Appendix. The diffusive SFS junction and its 0–π transitions

Model and conventions

A ferromagnetic metal F fills 0 < x < d between two identical singlet superconductors S of critical temperature Tc. Their pair potentials are Δ exp(−iφ/2) on the left and Δ exp(iφ/2) on the right, with Δ > 0. The layer has diffusion constant D, normal-state resistance RN, no pairing interaction, and a uniform exchange energy h > 0, equal to half the spin splitting. Its mean free path is taken to be the shortest length of the problem apart from the Fermi wavelength, so that the Usadel equation applies.

Magnetic (spin-flip) scattering enters through an energy Γ ≥ 0, which is ħ times a rate. It is taken to be uniaxial along the exchange field, so that the two spin projections are uncoupled. Matsubara frequencies are written as energies, ω = πkBT(2n + 1), and Σ runs over n = 0, 1, 2, … The charge e is positive, and a prime denotes ∂/∂x.

For one spin projection, pairing is described by the anomalous Green function f and its partner f̃. Where both are small compared with 1, they obey the linearized Usadel equation

f″ = k²f,  f̃″ = k²f̃,  k² = 2(ω + ih + Γ)/(ħD),  Re k > 0.  (1)

The boundaries are rigid: at each interface the functions take the bulk values of the adjacent electrode,

f = sin θ₀ exp(∓iφ/2),  f̃ = sin θ₀ exp(±iφ/2),  tan θ₀ = Δ/ω,  (2)

with the upper signs at x = 0 and the lower signs at x = d. The other spin projection has h replaced by −h and makes the complex conjugate contribution to the current. For amplitudes of any size, the quasiclassical supercurrent is then

eIRN = 2πkBT d Σ Re W,  W = (f̃f′ − f f̃′)/(2i).  (3)

The direction of positive I is such that I = (2e/ħ) ∂E/∂φ, where E is the free energy of the junction.

Problem 1. The pair amplitude

Let Δ ≪ πkBT, which restricts T to the neighbourhood of Tc. Find f and f̃ in the layer, and show that W does not depend on x.

Solution. To leading order sin θ₀ = Δ/ω, which is small for every n, so (1) applies. Two solutions of (1) are

u = sinh k(d − x)/sinh kd,  v = sinh kx/sinh kd.

The denominator is nonzero because Re k > 0. At x = 0 we have u = 1 and v = 0, and at x = d the values are exchanged. The conditions (2) therefore give

f = (Δ/ω)[u exp(−iφ/2) + v exp(iφ/2)],
f̃ = (Δ/ω)[u exp(iφ/2) + v exp(−iφ/2)].  (4)

Both functions obey (1) with the same k, so 2iW′ = f̃f″ − f f̃″ = 0.

Problem 2. The current–phase relation

Under the same premise, find I(φ), the equilibrium phase difference, and the current in the limit kd → 0.

Solution. When (4) is inserted in W, the terms uu′ and vv′ cancel. The mixed terms carry the factor exp(iφ) − exp(−iφ) = 2i sin φ, so

W = (Δ/ω)² (uv′ − vu′) sin φ.

The addition theorem for sinh gives uv′ − vu′ = k/sinh kd. Hence I = Ic sin φ, with

eIcRN = 2πkBT Σ (Δ/ω)² Re(kd/sinh kd).  (5)

Here Ic carries a sign, and the largest supercurrent is |Ic|. Integration over φ gives

E(φ) − E(0) = (ħIc/2e)(1 − cos φ).

For Ic > 0 the minimum lies at φ = 0, which defines the 0 state. For Ic < 0 it lies at φ = π, which defines the π state. A 0–π transition is thus a sign change of Ic.

By (1), the argument of k lies between 0 and π/4, so |kd| ≤ √2 d Re k. Since |sinh kd| ≥ sinh(d Re k) ≥ d Re k, it follows that |kd/sinh kd| ≤ √2. The weights 1/ω² are summable, so limits in (5) may be taken term by term. For kd → 0 the last factor tends to 1, and Σ (2n + 1)⁻² = π²/8 gives

eIcRN → 2πkBT Σ (Δ/ω)² = πΔ²/(4kBT).  (6)

Problem 3. Strong exchange field

Let Γ = 0 and h ≫ kBTc, with T close to Tc. Find Ic as a function of thickness, and its form for thick layers.

Solution. Define

ξF = √(ħD/h),  y = d/ξF.

In the limit h/(kBTc) → ∞ at fixed y, each term of (5) has k² = 2i/ξF², that is, k = (1 + i)/ξF. The factor Re(kd/sinh kd) is then the same for all n, and the remaining sum is (6). To separate the real part, use

sinh(y + iy) = sinh y cos y + i cosh y sin y,
|sinh(y + iy)|² = (cosh 2y − cos 2y)/2.

Multiply the numerator and the denominator of (1 + i)y/sinh(y + iy) by the complex conjugate of the denominator. With T replaced by Tc in the prefactor, the result is

eIcRN = [πΔ²/(4kBTc)] G(y),

G(y) = 2y (sinh y cos y + cosh y sin y)/(cosh 2y − cos 2y).  (7)

For y → 0 the numerator and the denominator both approach 4y², so G → 1, in agreement with (6). Writing the hyperbolic functions as exponentials gives

√2 (sinh y cos y + cosh y sin y) = exp(y) sin(y + π/4) − exp(−y) cos(y + π/4).  (8)

For y ≫ 1 the denominator of G approaches exp(2y)/2, and the first term of (8) yields

G(y) ≈ 2√2 y exp(−y) sin(y + π/4).  (9)

In this limit the single length ξF sets both the decay and the oscillation of the current.

Problem 4. The transition thicknesses

Locate all sign changes of (7) and identify the state between them.

Solution. The denominator of G is positive for y > 0. By (8), the numerator vanishes where

tan(y + π/4) = exp(−2y).

On each branch of the tangent the left side rises from −∞ to +∞ while the right side falls, so each branch holds one simple root. On the branch through y = 0 that root is y = 0 itself, where G tends to 1. The other roots are sign changes of G and satisfy

yₘ = (m − 1/4)π + arctan[exp(−2yₘ)],  m = 1, 2, 3, …  (10)

Numerical solution gives y₁ = 2.365, y₂ = 5.498 and y₃ = 8.639. The arctangent is positive and decreases to zero with m. Successive roots are therefore separated by less than π, and their spacing tends to π. The first spacing is 3.133.

The junction is in the 0 state for d < y₁ξF, in the π state for y₁ξF < d < y₂ξF, and alternates thereafter. In the first π interval G reaches its minimum, −0.279, at y = 3.32.

Temperature enters (7) through a positive prefactor and does not move the roots. A transition driven by temperature thus requires terms that were dropped in Problem 3.

The normalized critical current G(y) of (7) is plotted against y = d/ξF together with its thick-layer form (9), for Γ = 0, h ≫ kBTc and T close to Tc. It is negative in the π state, between y₁ = 2.365 and y₂ = 5.498, and its next positive lobe is much weaker because of the exponential decay. The form (9) fails for thin layers but already follows the full result closely at the first transition.

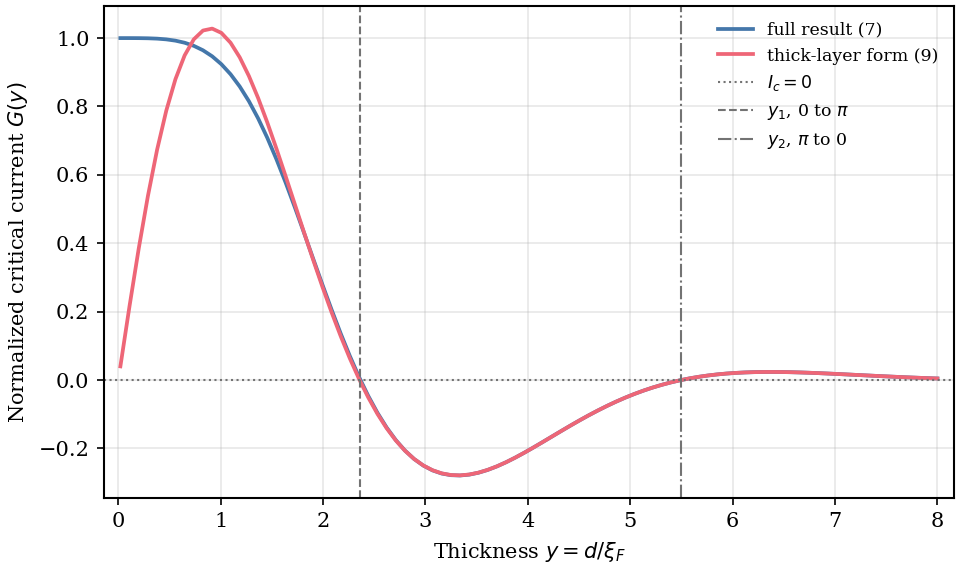

Problem 5. Finite frequency and spin-flip scattering

Keep ω and Γ in k. Find the decay and oscillation lengths of one term of (5), and show how its first zero moves for a thick layer.

Solution. Put a = ω + Γ and k = k₁ + ik₂ = |k| exp(iχ). The real and imaginary parts of (1) are k₁² − k₂² = 2a/(ħD) and k₁k₂ = 1/ξF². Their solution is

k₁ξF = [√(1 + a²/h²) + a/h]^(1/2),
k₂ξF = [√(1 + a²/h²) − a/h]^(1/2),
χ = ½ arctan(h/a).  (11)

For a > 0 the decay length 1/k₁ is shorter than ξF, and the oscillation length 1/k₂ is longer. When exp(−k₁d) ≪ 1, we may replace sinh kd by exp(kd)/2, so that

Re(kd/sinh kd) ≈ 2|k|d exp(−k₁d) cos(k₂d − χ).

The first zero lies at d₀ = (π/2 + χ)/k₂. From k₂/k₁ = tan χ and k₁k₂ = 1/ξF² we have k₂ξF = √(tan χ), and therefore

d₀ = ξF (π/2 + χ)/√(tan χ).  (12)

For a → 0 we have χ = π/4, and (12) gives 3πξF/4, the first zero of (9). Furthermore,

∂(ln d₀)/∂χ = 1/(π/2 + χ) − 1/sin 2χ < 0,

because the first term is less than 1 and the second is at least 1. Since χ falls as a grows, raising either Γ or T moves the zero of each term to a greater thickness.

Problem 6. A thick layer at any temperature

Far below Tc the premise Δ ≪ πkBT fails, and (1) no longer holds next to the interfaces. Near one electrode, with the other far away, f and f̃ have the form (2) with θ₀ replaced by a complex function θ(x). This function obeys the nonlinear Usadel equation

(ħD/2) θ″ = (ω + ih + Γ cos θ) sin θ,  (13)

whose linearization is (1). Find Ic to first order in the overlap exp(−k₁d).

Solution. Take the left electrode, with θ(0) = θ₀ and with θ and θ′ vanishing far from it. Multiplying (13) by θ′ and integrating gives

(ħD/4) θ′² = (ω + ih)(1 − cos θ) + (Γ/2) sin²θ.

Introduce s = sin(θ/2), c = cos(θ/2), η = Γ/(ω + ih + Γ) and r = √(1 − ηs²), with Re r > 0. The decaying solution then has θ′ = −2ksr.

The function U = 4s/(c + r) satisfies ∂(ln U)/∂θ = 1/(2sr), as follows by differentiation with c² + s² = 1 and r² + ηs² = 1. Hence U′ = −kU. Since U/θ → 1 for small θ, the tail of the solution is θ = A exp(−kx), where A is the value of U at the interface:

A = 4 sin(θ₀/2)/[cos(θ₀/2) + √(1 − η sin²(θ₀/2))].  (14)

In the middle of a thick layer the tails from both electrodes are small, so they obey (1) and add. There f and f̃ have the form (4), with Δ/ω replaced by A, u by exp(−kx) and v by exp[−k(d − x)]. Now uv′ − vu′ = 2k exp(−kd). The current is the same through every cross section, so (3) may be evaluated in the middle. This gives I = Ic sin φ with

eIcRN = 4πkBT Σ Re[A² kd exp(−kd)]
= 4πkBT Σ |A|² |k|d exp(−k₁d) cos(k₂d − χ − 2 arg A).  (15)

For Δ ≪ ω, equation (14) gives A = Δ/ω, and (15) becomes the thick-layer form of (5).

For Γ > 0 we have Im η < 0. The square root in (14) then has a positive imaginary part, and arg A < 0. The zero of each term moves from d₀ to the smaller thickness d₀ + 2(arg A)/k₂. This shift vanishes as Δ → 0, so it is a second source of temperature dependence.

Problem 7. A temperature-driven transition in a model Cu–Ni junction

Represent a Cu–Ni interlayer by a model ferromagnet with the assumed parameters h = 10 meV, Γ = 10 meV and D = 2 cm²/s. For the electrodes assume Tc = 8 K and the gap law Δ(T) = Δ₀√(1 − T³/Tc³), with Δ₀ = 1.2 meV. All results below belong to this model. Find the first transition thickness d₁(T), choose the thickness d* that places the transition at T* = 5 K, and determine the state on either side of T*.

Solution. The parameters give ξF = 3.63 nm and h/(kBTc) = 14.5. Without spin-flip scattering, the strong-field result (7) would place the first transition at y₁ξF = 8.58 nm.

With Γ included and T → Tc, equation (11) gives 1/k₁ = 2.17 nm and 1/k₂ = 6.06 nm for n = 0. The factor Δ² drops out of the condition Ic = 0 in (5), whose first root is d₁(Tc) = 11.69 nm. This sum and those below are carried to n = 39.

At lower temperatures we use (15), with A from (14). Its first root at T* is

d* = 11.38 nm.

The table lists the root at other temperatures, together with the signed product IcRN of a junction of thickness d*.

T (K) | Δ (meV) | d₁ (nm) | IcRN at d* (µV)
2 | 1.19 | 10.98 | −12
4 | 1.12 | 11.26 | −2.5
5 | 1.04 | 11.38 | 0
6 | 0.912 | 11.49 | 1.1
7 | 0.689 | 11.60 | 1.1

Since k₁ grows with ω, the overlap exp(−k₁d) of every term in the table is bounded by its value for ω → 0 at the smallest listed thickness. That value is 0.0091, so the premise of Problem 6 is met.

The transition thickness rises with temperature through the table, and it changes by 0.71 nm between 2 K and Tc. A layer with d₁(2 K) < d < d₁(Tc) has Ic < 0 at the lower temperature and Ic > 0 just below Tc. By continuity, it passes through a transition in between.

The junction of thickness d* is in the π state at the listed temperatures below T*, and in the 0 state at those above. On warming, its critical current |Ic|, taken to first order in the overlap, falls to zero at T*, where the equilibrium phase difference changes from π to 0. It then reappears, and vanishes again with Δ² at Tc.